**Relaxation time of surface hydrogen after a small silane-flux change**

Student: The silane flow into a silicon epitaxy chamber steps up by 5 percent at 500 °C. Hydrogen leaves the surface with rate constant k. Why isn't the coverage's relaxation time simply 1/k?

Lecturer: Because a change in coverage alters adsorption as well as desorption. The result to prove is that a small disturbance of the hydrogen coverage decays as exp(−t/τ), with

1/τ = k(1 + θ₁)/(1 − θ₁) = k√(1 + 4a), a = 4S₀F/(kNs).

Here θ₁ is the steady coverage at the flux F that holds after the step. Ns is the number of surface sites per area, and S₀ is the probability that a silane molecule striking a hydrogen-free surface reacts there.

Student: Before you prove anything, I want the balance that this rests on.

Lecturer: Each site holds at most one hydrogen atom, and θ is the fraction of sites filled. Adsorption needs two free sites. If the sites are filled at random, the reaction probability is S₀(1 − θ)². Each reacted molecule leaves its silicon atom in the crystal and its four hydrogen atoms on surface sites.

Student: Four atoms need four sites. Why is the free fraction squared and not raised to the fourth power?

Lecturer: The model takes the first step, which uses two sites, as the one that sets the rate. The later hydrogen transfers are taken to be complete in a time much shorter than τ. So the square belongs to the rate, and the four belongs to the hydrogen count. Growth is also taken to renew the surface with the same Ns.

Student: And desorption? Two atoms leave together as H₂, so I could expect a factor of two somewhere.

Lecturer: That is settled by the convention for k. Hydrogen atoms leave at the rate kθNs per area, so H₂ molecules leave at kθNs/2. First order means that this rate is proportional to θ, and that is a premise of the model. Dividing the atom balance by Ns gives

dθ/dt = (4S₀F/Ns)(1 − θ)² − kθ = k[a(1 − θ)² − θ]. (1)

Student: Does that have one steady coverage or several?

Lecturer: One between 0 and 1. The bracket equals a at θ = 0 and −1 at θ = 1, and it falls steadily in between. Its zero θ₁ satisfies

a = θ₁/(1 − θ₁)². (2)

**First derivation: expand about the steady state**

Lecturer: Write θ = θ₁ + x, where x is the disturbance. Then

(1 − θ)² = (1 − θ₁)² − 2(1 − θ₁)x + x².

Put this into (1). The terms without x cancel by (2), which leaves

dx/dt = −k[1 + 2a(1 − θ₁)]x + kax².

For a small disturbance, drop the last term. The equation is then linear, its solution is x(t) = x(0) exp(−t/τ), and

1/τ = k[1 + 2a(1 − θ₁)].

Student: That still contains both a and θ₁.

Lecturer: Use (2) to remove a. It gives 2a(1 − θ₁) = 2θ₁/(1 − θ₁), so

1/τ = k[1 + 2θ₁/(1 − θ₁)] = k(1 + θ₁)/(1 − θ₁).

To remove θ₁ instead, square the ratio:

[(1 + θ₁)/(1 − θ₁)]² = [(1 − θ₁)² + 4θ₁]/(1 − θ₁)² = 1 + 4a.

Both sides come from positive quantities, so the positive root applies, and 1/τ = k√(1 + 4a).

Student: So what exactly was wrong with my 1/k?

Lecturer: It keeps the 1 in the bracket and loses the other term. Suppose the coverage is slightly too high. Desorption then runs faster, which contributes k to the relaxation rate. There are also fewer free pairs of sites, so adsorption runs slower, which contributes 2kθ₁/(1 − θ₁). Both changes push the coverage back. The adsorption part is the larger one when 2θ₁ > 1 − θ₁, that is, when θ₁ > 1/3. With the silane off, a = 0 and θ₁ = 0, and your 1/k is recovered.

Student: "Small" is vague. Small compared with what?

Lecturer: Compare the dropped term with the kept one. Their ratio has the size kax²/(|x|/τ) = kaτ|x|. The expansion requires kaτ|x| to be much less than 1.

**Second derivation: solve the full balance**

Student: I don't like throwing away a term and then trusting the answer. Can you get τ without that?

Lecturer: Yes. Forget the expansion and return to (1). Its right side is a quadratic in θ:

dθ/dt = k[aθ² − (2a + 1)θ + a] = ka(θ − θ₁)(θ − θ₂).

The discriminant is (2a + 1)² − 4a² = 1 + 4a, so the roots are

θ₁ = [2a + 1 − √(1 + 4a)]/(2a), θ₂ = [2a + 1 + √(1 + 4a)]/(2a).

Their product is 1. The smaller root is therefore the steady coverage, and the larger one lies above 1, where no coverage can be. Their separation is

D = θ₂ − θ₁ = √(1 + 4a)/a.

Student: If θ₂ can't be reached, why carry it along?

Lecturer: Because it fixes the rate. For θ different from θ₁, separate the variables and split the fraction:

(1/D)[1/(θ − θ₂) − 1/(θ − θ₁)] dθ = ka dt.

After the step, a and k are constant. Integration from time 0 to t gives

(θ − θ₁)/(θ₂ − θ) = [(θ(0) − θ₁)/(θ₂ − θ(0))] exp(−kaDt). (3)

The exponent contains kaD = k√(1 + 4a). This is 1/τ, and no term has been dropped.

Student: Where is the form with the coverage?

Lecturer: Use θ₂ = 1/θ₁. Then

kaD = ka(1/θ₁ − θ₁) = ka(1 − θ₁²)/θ₁.

With a = θ₁/(1 − θ₁)² this becomes k(1 − θ₁²)/(1 − θ₁)² = k(1 + θ₁)/(1 − θ₁).

Student: But (3) says that a ratio decays exponentially. You promised me that the disturbance does.

Lecturer: Solve (3) for x = θ − θ₁. With x₀ = x(0) and E = exp(−t/τ),

x(t) = x₀E/[1 − (x₀/D)(1 − E)]. (4)

When |x₀| is much less than D, the denominator stays close to 1 and x(t) becomes x₀ exp(−t/τ). Since 1/D = kaτ, this is the same smallness condition as before.

Student: And if the disturbance isn't small?

Lecturer: At late times E tends to zero and the denominator tends to the constant 1 − x₀/D. That constant is positive, because θ(0) ≤ 1 < θ₂. The late decay thus has the same τ, with a changed prefactor. Smallness is needed for a single exponential from the start, but not for the late decay constant.

**The flow step in numbers**

Student: Now put the flow step in.

Lecturer: Let the silane partial pressure be 1 mTorr before the step. Assume that it follows the flow at once and in proportion, and that the gas striking the surface has the surface temperature. With molecular mass m and absolute temperature T = (500 + 273.15) K, kinetic theory gives the flux of an ideal gas as

F = p/√(2πm·kB·T),

where kB is the Boltzmann constant. For m = 32.12 amu this is 2.23 × 10¹⁷ cm⁻² s⁻¹ before the step. The surface is a model with assumed parameters: Ns = 7 × 10¹⁴ cm⁻², S₀ = 10⁻⁴ and k = 0.05 s⁻¹. The times that follow belong to this model.

Before the step, a = 2.55 and the steady coverage is 0.5397. After it, a = 2.67 and the steady coverage is 0.5476. The relaxation time is

τ = 1/[k√(1 + 4a)] = 5.85 s,

whereas 1/k is 20 s.

Student: You used the new flux. Why not the old one?

Lecturer: The coverage relaxes under the flux that is present while it relaxes. The old flux sets the starting point, and the new flux sets both the destination and τ. With the old flux the formula would give 5.98 s.

Student: Is a 5 percent step small in your sense?

Lecturer: The initial disturbance is the old steady coverage minus the new one, x₀ = −0.0078. The measure of smallness is |x₀|/D = 0.0061, which is below one percent. Because x₀ is negative, the denominator in (4) lies between 1 and 1 + |x₀|/D. The single exponential therefore overstates the remaining disturbance by a fraction of at most |x₀|/D. In the exponential form, one twentieth of the disturbance remains after τ ln 20 = 17.5 s.

Student: I grow silicon, not hydrogen. What does the growth rate do meanwhile?

Lecturer: Silicon atoms arrive in the crystal at the rate G = S₀F(1 − θ)² per area. At the instant of the step θ has not moved, so G jumps by the full 5 percent. Then θ rises, free pairs disappear, and G falls. In the new steady state the hydrogen balance requires 4G = kθ₁Ns, so the lasting gain in G equals the fractional gain in steady coverage. That is 1.45 percent.

Student: So most of the jump is lost. Is that connected with τ?

Lecturer: Directly. Take the logarithm of (2) and differentiate at constant k:

d ln a/d ln θ₁ = 1 + 2θ₁/(1 − θ₁) = (1 + θ₁)/(1 − θ₁) = 1/(kτ).

For a small flux step, the fraction of the growth-rate jump that survives is therefore kτ. Here kτ = 0.292. The faster the coverage relaxes relative to k, the less of the jump remains.

Student: Then raising the flux further makes τ shorter without end?

Lecturer: In this model, at fixed k, S₀ and Ns, yes. For large a the rate approaches 2k√a = 4√(kS₀F/Ns), so τ falls as the inverse square root of the flux.

The plot below shows τ against the silane partial pressure present during the relaxation, with the temperature fixed at 500 °C, k = 0.05 s⁻¹, S₀ = 10⁻⁴ and Ns = 7 × 10¹⁴ cm⁻². At low pressure τ approaches your 1/k, and at high pressure it joins the inverse-square-root line.

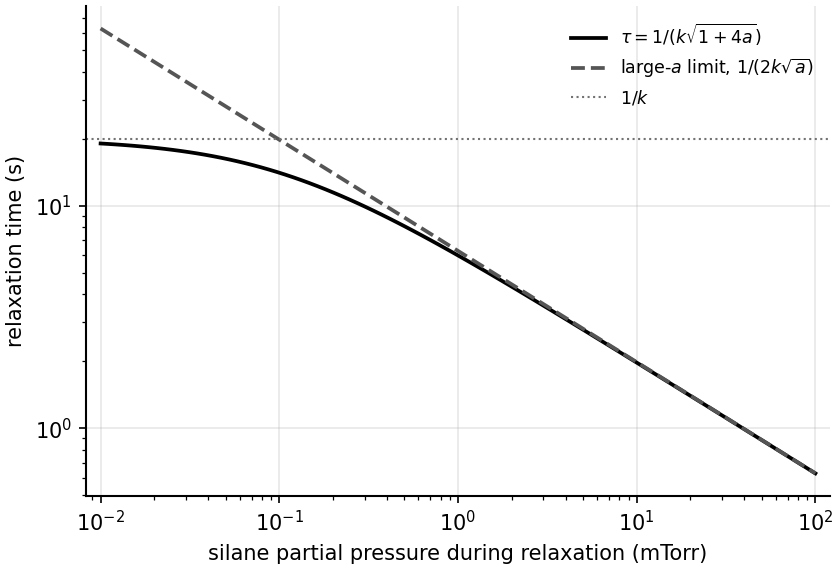

**What each route assumes**

Student: Two derivations agree. Does that prove the surface behaves this way?

Lecturer: No. Both start from (1), so their agreement checks the mathematics and leaves the premises of (1) untested. Those shared premises are:

• one coverage describes the surface, with randomly filled sites;
• adsorption is limited by a step that needs two free sites;
• four hydrogen atoms reach surface sites per reacted molecule, in a time much shorter than τ;
• hydrogen loss is first order in θ;
• temperature, k, S₀ and Ns are constant, and F is constant after the step.

Student: And what does each route add?

Lecturer: The first adds that the disturbance is small, kaτ|x| ≪ 1, so that the quadratic term can be dropped. It needs only the slope of the net rate at the steady state.

The second needs the whole net rate to be the quadratic in (1), because it factors that quadratic and integrates it. It also takes a > 0, since it divides by a. It needs no small disturbance to find the decay constant in (3). It uses |x₀| ≪ D at the end, to turn (4) into a single exponential from the moment of the step.

Student: So the slope gives me the rate near the destination, and the two roots give me the whole path.

Lecturer: Yes, and both give 1/τ = k(1 + θ₁)/(1 − θ₁) = k√(1 + 4a).